Square-root singularity at a fold: thermal runaway in a diode model with two unknowns

A fold, or simple voltage turning point, is a bias V_t at which two steady solutions of the device equations merge and beyond which neither continues. This page solves a self-heated diode in closed form and finds three properties of its fold. The current departs from its fold value I_t as ±√(V_t − V). One eigenvalue of the Jacobian vanishes as the same square root. Newton's method at V = V_t converges linearly, with ratio 1/2. We then derive these properties for any number of unknowns and compare the coefficients.

1. The model

A reverse-biased silicon power diode is represented by one current I and one uniform temperature T. Two unknowns are the fewest that give the Jacobian a regular eigenvalue beside the critical one. V and I are the magnitudes of the reverse voltage and of the leakage current. The premises are that the leakage is independent of V and exponential in T, and that the power VI flows through a constant thermal resistance R_th to a heat sink at temperature T_a:

   I = I_a exp[(T − T_a)/T₀],   T − T_a = R_th V I.   (1)

We fix T₀ by requiring that d ln I/dT equal the logarithmic slope, at T_a, of the activation factor exp(−E_g/(k_B T)) with a constant gap E_g. Here k_B is Boltzmann's constant. This gives

   T₀ = k_B T_a²/E_g.

For E_g we take the compiled band gap of silicon at 300 K, 1.12 eV (Wing 2021), and hold it fixed. The heat sink is at T_a = 400 K, so T₀ = 12.3 K. The leakage at T_a is an assumed I_a = 1 mA, and the thermal resistance is an assumed R_th = 5 K/W. All voltages, currents and temperatures computed below belong to this model.

With e the base of the natural logarithm, define

   I_t = e I_a,   V_t = T₀/(e R_th I_a),

   x = I/I_t,   v = V/V_t,   θ = (T − T_a)/T₀.

Equations (1) become F = (F₁, F₂) = 0 for the unknowns u = (x, θ), with

   F₁ = x − exp(θ − 1),   F₂ = θ − v x.   (2)

Vectors are columns, and matrices are written row by row. The Jacobian at fixed voltage is

   J = ∂F/∂u = [[1, −exp(θ − 1)], [−v, 1]].   (3)

Eigenvalues of J refer to this order, sign and scaling of the equations and unknowns.

2. The two branches and the square root

Eliminating x from (2) gives the whole characteristic, with θ as its parameter:

   v = θ exp(1 − θ),   x = exp(θ − 1).   (4)

Since dv/dθ = (1 − θ) exp(1 − θ), the voltage rises from zero at θ = 0 to its maximum v = 1 at θ = 1, and then falls towards zero. There are two solutions for 0 < v < 1, one for v = 1 and none for v > 1. The fold is therefore at x = θ = v = 1, which in physical units is

   V_t = 905.75 V,   I_t = 2.718 mA,   T_t = T_a + T₀ = 412.3 K.

The first of equations (4) can be written (−θ) exp(−θ) = −v/e. The Lambert function, defined by W(z) exp(W(z)) = z, solves it through its two real branches:

   cold branch (θ < 1):  θ = −W₀(−v/e),
   hot branch (θ > 1):  θ = −W₋₁(−v/e),

with x = θ/v on both.

To see that the fold is the runaway point, give the diode a heat capacity C_th and let the current follow the temperature instantly. With τ = R_th C_th the heat balance is

   τ dθ/dt = v exp(θ − 1) − θ.

A small disturbance of a steady state grows at the rate (θ − 1)/τ, so the cold branch is stable and the hot branch is unstable. For v > 1 the right-hand side has the minimum value ln v > 0, and the temperature of the model rises without bound.

Now expand about the fold. Put ε = 1 − v and d = θ − 1. Equation (4) gives

   ε = 1 − (1 + d) exp(−d) = d²/2 − d³/3 + O(d⁴).

There is no term linear in d, so the inverse is a series in the square root of ε. Define p = +√(2ε) on the hot branch and p = −√(2ε) on the cold branch. Inverting the series, and then using x = θ/(1 − p²/2), we obtain

   θ = 1 + p + p²/3 + O(p³),   x = 1 + p + 5p²/6 + O(p³).   (5)

In physical units this is the first result:

   I − I_t = ±I_t √[2(V_t − V)/V_t] + O(V_t − V).   (6)

The coefficient of √(V_t − V) is 0.128 mA/√V. From (4), the differential conductance is

   dI/dV = (I_t/V_t) x²/(1 − θ).

It is positive on the cold branch and negative on the hot branch, and its magnitude diverges as 1/√(2ε) in units of I_t/V_t.

Equation (6) keeps only the square-root term of the characteristic (4), and the plot compares the two for T_a = 400 K, I_a = 1 mA and R_th = 5 K/W. The cold and hot branches merge with a vertical tangent at V_t = 905.75 V and I_t = 2.718 mA, where the square root describes both. Farther from the fold both branches lie above the square-root law, as the term 5p²/6 in (5) indicates, and the hot branch departs from it faster.

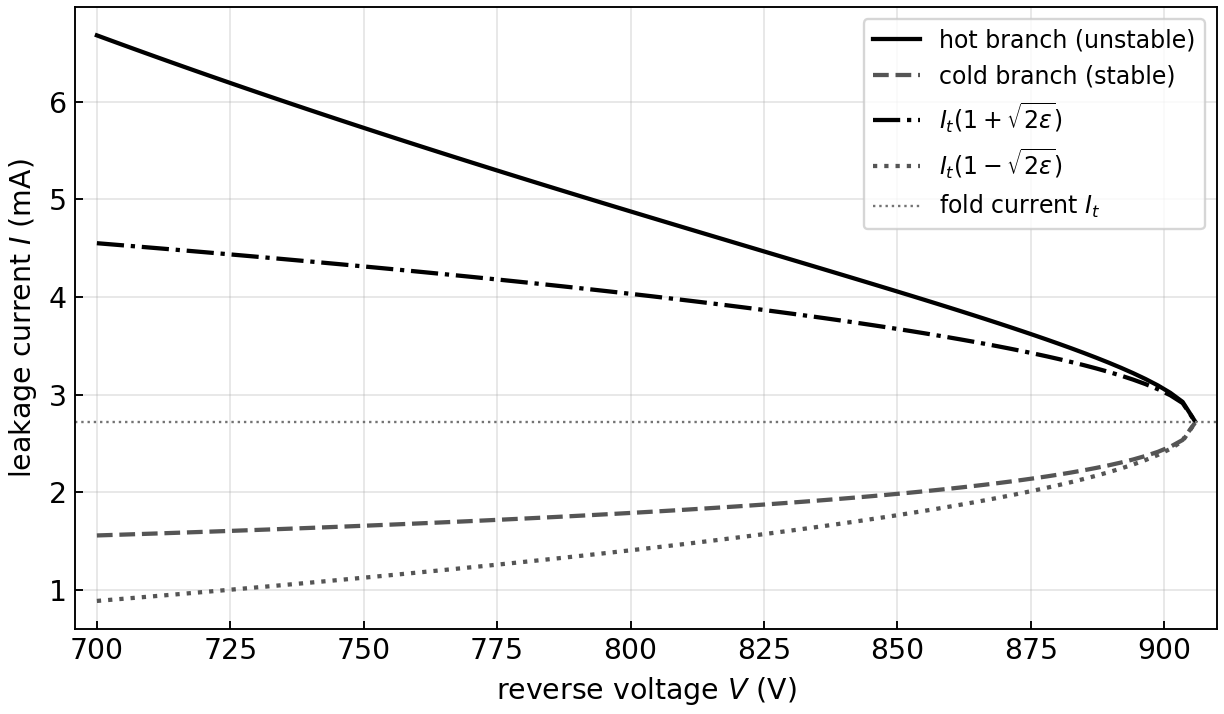

3. The critical eigenvalue

On a solution, v exp(θ − 1) = θ. The characteristic equation of (3) is then (1 − μ)² − θ = 0, and the eigenvalues are 1 − √θ and 1 + √θ. The second tends to 2 at the fold. The first is the critical eigenvalue, and inserting (5) gives the second result:

   μ = 1 − √θ = −p/2 − p²/24 + O(p³).   (7)

To leading order μ = +√(ε/2) on the cold branch and −√(ε/2) on the hot branch. The determinant, det J = 1 − θ = −p + O(p²), also changes sign at the fold.

The table lists the solutions of (4) at three distances from the fold. The columns (x − 1)/p and μ/(−p/2) divide the full result by its leading square-root term.

   ε | V (V) | branch | I (mA) | (x − 1)/p | μ | μ/(−p/2)
   0.1 | 815.18 | cold | 1.837 | 0.7246 | 0.220 | 0.9840
   0.1 | 815.18 | hot | 4.627 | 1.5697 | −0.238 | 1.0629
   0.01 | 896.70 | cold | 2.375 | 0.8939 | 0.0700 | 0.9904
   0.01 | 896.70 | hot | 3.154 | 1.1325 | −0.0717 | 1.0141
   0.0001 | 905.66 | cold | 2.680 | 0.9883 | 0.00706 | 0.9988
   0.0001 | 905.66 | hot | 2.757 | 1.0119 | −0.00708 | 1.0012

Both ratios tend to 1. By (5) and (7) they do so as 1 + 5p/6 and 1 + p/12, up to terms of order p².

4. Newton's method

An undamped Newton step from u to u′ solves J(u)(u′ − u) = −F(u). For (2) and (3) the two rows read

   x′ = exp(θ − 1)(1 + θ′ − θ),   θ′ = v x′.

The old current x has dropped out, and every iterate after the start satisfies F₂ = 0. Solving for θ′ gives

   θ′ = z(1 − θ)/(1 − z),   where z = v exp(θ − 1).   (8)

Below the fold, let θ* be either solution. Expanding (8) about it gives

   θ′ − θ* = κ(θ − θ*)² + O((θ − θ*)³),   κ = θ*/[2(θ* − 1)].

The convergence is quadratic, but by (5) κ diverges as 1/(2p). The quadratic term is smaller than the old error when |θ − θ*| < 1/|κ|, and this bound shrinks as 2√(2ε) on approaching the fold.

At the fold, set v = 1 and θ = 1 + d in (8). For d ≠ 0 the error obeys

   d′ = d/(1 − exp(−d)) − 1 = (d/2)[1 + L(d/2)],   (9)

where L(y) = coth y − 1/y. The function L is odd. For y > 0 it is positive, because tanh y < y, and it is below 1, because coth y − 1 = 2/(exp(2y) − 1) < 1/y. Hence 0 < d′/d < 1 for every d ≠ 0. The error keeps its sign and shrinks at each step. Its limit is zero, since the continuous map (9) has no fixed point with d ≠ 0. The iteration thus converges from every start with θ ≠ 1.

With L(y) = y/3 + O(y³), equation (9) gives the third result:

   d′/d = 1/2 + d/12 + O(d³).   (10)

The convergence is linear with limiting ratio 1/2. In that limit each further decimal digit costs log₂10 = 3.32 steps.

For a numerical run at V = V_t, start from the unheated state T = T_a, I = I_a, for which d₀ = −1. From step 1 onwards x = θ, so d_n is also the relative error of the current, and the residual is |F₁| = exp(d_n) − 1 − d_n.

   n | I (mA) | d_n | d_n/d_(n−1) | residual
   1 | 1.582 | −0.418 | 0.4180 | 0.0764
   2 | 2.190 | −0.194 | 0.4653 | 0.0177
   3 | 2.463 | −0.0941 | 0.4838 | 0.00429
   4 | 2.592 | −0.0463 | 0.4922 | 0.00106
   5 | 2.656 | −0.0230 | 0.4961 | 2.62 × 10⁻⁴
   6 | 2.687 | −0.0114 | 0.4981 | 6.52 × 10⁻⁵
   7 | 2.703 | −0.00571 | 0.4990 | 1.63 × 10⁻⁵

The residual is d²/2 to leading order, so its ratio tends to 1/4 while that of the error tends to 1/2. A stopping test that accepts a residual r therefore accepts a relative current error of about √(2r). For r = 10⁻⁸ this error is 1.4 × 10⁻⁴.

Two changes restore quadratic convergence at the fold. The first is to double the Newton correction once x = θ holds, which maps d to

   2d′ − d = d coth(d/2) − 2 = d²/6 + O(d⁴).

The second is to prescribe the current and solve for (v, θ). The Jacobian of (2) is then [[0, −exp(θ − 1)], [−x, 1]]. Its determinant on the solution curve is −x², which equals −1 at the fold. The root is regular, and Newton's method converges quadratically from starts close enough to it.

5. The general statement

Let F(u, v) = 0 be N smooth real equations in N unknowns, with v proportional to the applied voltage, and let the current I(u) be a smooth function. Let (u_t, v_t) be a solution with Jacobian J_t. Write B[·,·] for the symmetric bilinear map formed by the second derivatives of F with respect to u at that point. A simple fold that shows in the current is defined by three premises, with all derivatives taken at (u_t, v_t).

(A) Zero is an algebraically simple eigenvalue of J_t. Its right and left null vectors φ and ψ can then be normalised to ψᵀφ = 1, and J_t is invertible on the subspace of vectors w with ψᵀw = 0.

(B) The numbers a = ψᵀ∂F/∂v and b = ψᵀB[φ, φ] are both nonzero.

(C) The number g = ∇I·φ is nonzero.

Solution. Write u − u_t = sφ + w with ψᵀw = 0, and put Δ = v − v_t. By (A) and the implicit function theorem, the N − 1 equations in that subspace fix w, which is of order s² + |Δ|. The remaining equation, ψᵀF = 0, is

   aΔ + b s²/2 + O(|s|³ + |sΔ| + Δ²) = 0.

By (B), nearby solutions exist on the side where aΔ/b < 0, and there

   s = ±√(−2aΔ/b) + O(Δ),   I − I_t = g s + O(Δ).   (11)

By (C), the square root appears in the current.

Eigenvalue. Along the solution curve J = J_t + s B[φ, ·] + O(s²). First-order perturbation theory for a simple eigenvalue gives

   μ = ψᵀ(J − J_t)φ + O(s²) = b s + O(s²).   (12)

Newton's method. Set v = v_t, and let the error of an iterate be δ = sφ + w, with s small and nonzero and w = O(s²). Such a start lies close to the null direction. Taylor expansion of F and J turns the Newton step into

   J(u) δ′ = J(u) δ − F(u) = B[δ, δ]/2 + O(s³).   (13)

Equation (12) holds at this iterate too, so J(u) is invertible with an inverse of order 1/|s|. The new error δ′ = s′φ + w′ is therefore O(s). Since J(u) differs from J_t by O(s), equation (13) gives J_t w′ = O(s²), and hence w′ = O(s²). Multiplying (13) by ψᵀ now leaves b s s′ = b s²/2 + O(s³), that is

   s′ = s/2 + O(s²).   (14)

With this s′ the terms in B[φ, φ] cancel from (13) at order s², so w′ = O(s³). The new iterate again lies close to the null direction, the argument repeats, and the error ratio tends to 1/2. The coefficient b has cancelled, so the ratio is the same for every fold that meets (A) and (B).

6. The model compared with the general statement

At the fold of the diode model,

   J_t = [[1, −1], [−1, 1]],   φ = (1, 1),   ψ = (1/2, 1/2),

   ∂F/∂v = (0, −1),   B[φ, φ] = (−1, 0).

Thus a = b = −1/2, g = I_t and Δ = −ε. Equation (11) gives s = ±√(2ε) and I − I_t = ±I_t √(2ε) to leading order, which is (6). Equation (12) gives μ = −s/2, the leading term of (7). After one Newton step x = θ, so w = 0 and s = d, and (14) agrees with (10). The general argument covers starts near the null direction, while the closed form (9) extends the convergence in this model to every start with θ ≠ 1.

The model also shows what premises (A) and (C) do. For (C), take the quantity x − θ in place of the current. Its gradient (1, −1) is orthogonal to φ. By (2) it equals εx on both branches, so it vanishes linearly in ε and its square-root term is absent.

For (A), reverse the sign of F₁. The solutions are unchanged, and so are the Newton iterates, because a constant invertible row scaling cancels from J⁻¹F. The Jacobian becomes

   [[−1, exp(θ − 1)], [−v, 1]],

with trace zero and, on a solution, determinant θ − 1. At the fold it is a nonzero matrix whose square vanishes, so zero is a double eigenvalue with a single eigenvector and (A) is violated. The eigenvalues are now ±√(1 − θ), real on the cold branch and imaginary on the hot branch, and their modulus vanishes as the fourth root (2ε)^(1/4). On the cold branch at ε = 0.0001 the modulus is 0.119, against μ = 0.00706 for the matrix (3). The square-root law for the current and the Newton ratio 1/2 survive this rescaling of the equations, whereas the square-root law for the eigenvalue requires that the matrix as assembled satisfy (A).